\section*{Redeposition of a repeatedly dissociated etch product: GeCl$_4$ in a Cl$_2$ plasma}

\subsection*{Problem}

A germanium wafer is etched in a steady Cl$_2$ plasma and releases GeCl$_4$ molecules at the rate $G=2 \times 10^{18}\,\mathrm{s^{-1}}$. The chamber has volume $V=0.04\,\mathrm{m^3}$, exposed surface area $A=0.7\,\mathrm{m^2}$ and pumping speed $S=0.4\,\mathrm{m^3/s}$. The gas temperature is $T=500\,\mathrm{K}$ and the Cl$_2$ partial pressure is $p=1\,\mathrm{Pa}$. The atomic masses are $m_{\mathrm{Ge}}=72.63$ amu and $m_{\mathrm{Cl}}=35.45$ amu.

Use a model with these premises:
\begin{enumerate}
\item The gas is well mixed and Maxwellian, and all species are pumped at the same speed. The electron and Cl$_2$ densities are fixed.
\item GeCl$_4$ does not stick. It is either pumped or dissociated by electron impact into one germanium-bearing fragment, taken to be GeCl$_2$.
\item The fragment sticks to a surface, is rehalogenated to GeCl$_4$ by Cl$_2$ in the gas, or is pumped. A stuck fragment stays in place and counts as redeposited.
\item Each process has a constant rate per molecule, independent of the molecule's history.
\end{enumerate}

Four parameters are assumed: the electron density $n_e=5 \times 10^{10}\,\mathrm{cm^{-3}}$, the dissociation coefficient $k_d=10^{-9}\,\mathrm{cm^3/s}$, the effective two-body rehalogenation coefficient $k_r=2 \times 10^{-13}\,\mathrm{cm^3/s}$, and the fragment's sticking coefficient per surface collision, $\gamma=0.01$. All results are those of this model.

(a) Find the probability $d$ that GeCl$_4$ is dissociated before it is pumped, and the probabilities $s$ and $r$ that a fragment sticks or is rehalogenated.

(b) Find the mean number $N$ of dissociations per etched atom, the total redeposition probability $P$, and the germanium mass redeposited in $t=60\,\mathrm{s}$.

(c) Does faster rehalogenation raise or lower $P$?

(d) What pumping speed brings $P$ down to $P^*=0.2$ at fixed $p$, $T$ and $n_e$?

\subsection*{Solution}

\paragraph{(a) Branching probabilities.}
The ideal gas law gives the Cl$_2$ density $n=p/(k_BT)=1.45 \times 10^{14}\,\mathrm{cm^{-3}}$. The rates per molecule for pumping, dissociation and rehalogenation are
\begin{align}
\nu_p&=\frac{S}{V}=\frac{0.4\,\mathrm{m^3/s}}{0.04\,\mathrm{m^3}}=10\,\mathrm{s^{-1}},\\
\nu_d&=k_dn_e=(10^{-9}\,\mathrm{cm^3/s})(5 \times 10^{10}\,\mathrm{cm^{-3}})=50\,\mathrm{s^{-1}},\\
\nu_r&=k_rn=(2 \times 10^{-13}\,\mathrm{cm^3/s})(1.45 \times 10^{14}\,\mathrm{cm^{-3}})=29.0\,\mathrm{s^{-1}}.
\end{align}
The fragment has mass $m=m_{\mathrm{Ge}}+2m_{\mathrm{Cl}}=2.38 \times 10^{-25}\,\mathrm{kg}$ and mean speed $\bar v=\sqrt{8k_BT/(\pi m)}=272\,\mathrm{m/s}$. A Maxwellian gas of fragments with density $n_f$ delivers the flux $n_f\bar v/4$ to a surface. Multiplying by $\gamma A$ and dividing by the number of fragments $n_fV$ gives the sticking rate
\begin{equation}
\nu_w=\frac{\gamma\bar vA}{4V}
=\frac{0.01\,(272\,\mathrm{m/s})(0.7\,\mathrm{m^2})}{4\,(0.04\,\mathrm{m^3})}
=11.9\,\mathrm{s^{-1}}.
\end{equation}

A molecule subject to competing processes of total rate $\nu$ survives to age $\tau$ with probability $e^{-\nu\tau}$. Process $i$ therefore ends its life with probability
\begin{equation}
\int_0^\infty \nu_i e^{-\nu\tau}\,\mathrm{d}\tau=\frac{\nu_i}{\nu}.
\end{equation}
The total rate is $\nu_d+\nu_p$ for GeCl$_4$ and $\nu_f=\nu_w+\nu_r+\nu_p=50.9\,\mathrm{s^{-1}}$ for the fragment, so
\begin{equation}\label{eq:branch}
d=\frac{\nu_d}{\nu_d+\nu_p}=0.833,\qquad
s=\frac{\nu_w}{\nu_f}=0.234,\qquad
r=\frac{\nu_r}{\nu_f}=0.570.
\end{equation}
The fragment is pumped with the remaining probability $1-s-r=0.197$.

\paragraph{(b) Summing over cycles.}
Follow one germanium atom. Its first dissociation occurs with probability $d$. Each further one requires a rehalogenation followed by a dissociation, which by premise 4 has probability $rd$. The atom thus undergoes a $j$th dissociation with probability $d(dr)^{j-1}$. The mean count is the sum of these probabilities, a geometric series that converges because $\nu_p>0$ makes $dr<1$:
\begin{equation}
N=\sum_{j=1}^{\infty}d\,(dr)^{j-1}=\frac{d}{1-dr}=\frac{0.833}{1-0.475}=1.59.
\end{equation}
Each dissociation is followed by sticking with probability $s$. An atom sticks at most once, so sticking after the first, second or a later dissociation are mutually exclusive events, and their probabilities add:
\begin{equation}\label{eq:P}
P=\sum_{j=1}^{\infty}ds\,(dr)^{j-1}=\frac{ds}{1-dr}=0.371.
\end{equation}
The first dissociation contributes $ds=0.195$. Later ones supply the share $(P-ds)/P=dr$ of the deposit, here 47.5\,\%.

To check the balance, note that the atom exists as GeCl$_4$ on average $1+rN=1/(1-dr)$ times. It is pumped as GeCl$_4$ with probability $(1-d)/(1-dr)=0.317$ and as GeCl$_2$ with probability $d(1-s-r)/(1-dr)=0.312$. These two numerators and $ds$ add to $1-dr$, so the three fates sum to one.

In steady operation atoms are redeposited at the rate $PG$. The germanium mass collected on all exposed surfaces is
\begin{equation}
\begin{aligned}
M&=PGt\,m_{\mathrm{Ge}}\\
&=0.371\,(2 \times 10^{18}\,\mathrm{s^{-1}})(60\,\mathrm{s})(1.21 \times 10^{-25}\,\mathrm{kg})
=5.36\,\mathrm{mg}.
\end{aligned}
\end{equation}

\paragraph{(c) Effect of rehalogenation.}
Raising $\nu_r$ increases $r$ but decreases $s$, so the net effect must be read from the rates. Insert Eq.~\eqref{eq:branch} into Eq.~\eqref{eq:P} and multiply numerator and denominator by $(\nu_d+\nu_p)\nu_f$. The terms $\nu_d\nu_r$ cancel, leaving
\begin{equation}\label{eq:rates}
P=\frac{\nu_d\nu_w}{\nu_d\nu_w+B\nu_p+\nu_p^2},\qquad
B=\nu_d+\nu_w+\nu_r=90.9\,\mathrm{s^{-1}}.
\end{equation}
The rate $\nu_r$ enters through $B$ in the denominator, so faster rehalogenation lowers $P$: it returns the atom to a form that can be pumped but cannot stick. With $\nu_r=0$ the probability would be 0.452 instead of 0.371.

\paragraph{(d) Required pumping speed.}
At fixed $p$, $T$ and $n_e$, the rates $\nu_d$, $\nu_w$ and $\nu_r$ are unchanged. Setting $P=P^*$ in Eq.~\eqref{eq:rates} gives
\begin{equation}
\nu_p^2+B\nu_p-C=0,\qquad
C=\nu_d\nu_w\left(\frac{1}{P^*}-1\right)=2380\,\mathrm{s^{-2}}.
\end{equation}
The positive root is
\begin{equation}
\nu_p^*=\frac{\sqrt{B^2+4C}-B}{2}=21.2\,\mathrm{s^{-1}},\qquad
S^*=V\nu_p^*=0.848\,\mathrm{m^3/s}.
\end{equation}
Lowering the redeposition probability from 0.371 to 0.2 therefore takes 2.12 times the original pumping speed.

The plot below shows $P$ against the pumping speed, with all other inputs fixed, together with the result for $\nu_r=0$ and the contribution $ds$ of the first dissociation alone. Under slow pumping, repeated cycles drive $P$ toward one, while $ds$ levels off at $\nu_w/(\nu_w+\nu_r)=0.291$. Faster pumping cuts the cycles short, so $P$ falls through the target at $S^*=0.848\,\mathrm{m^3/s}$ and approaches $ds$, always staying below the curve without rehalogenation.

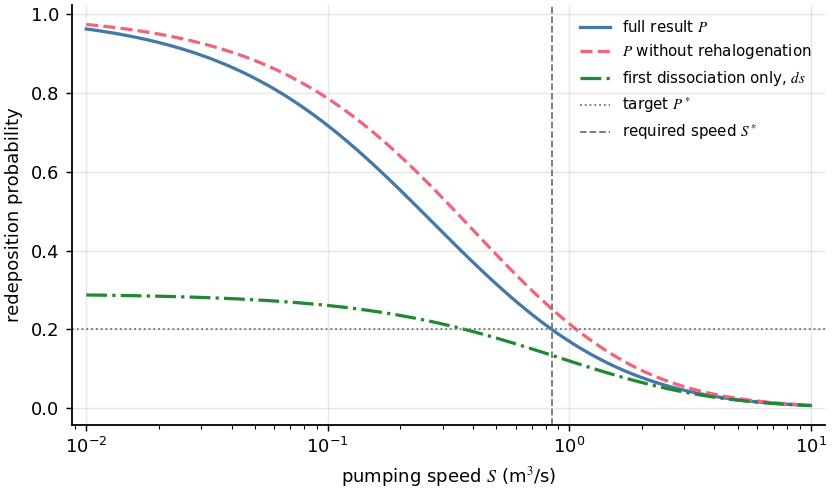

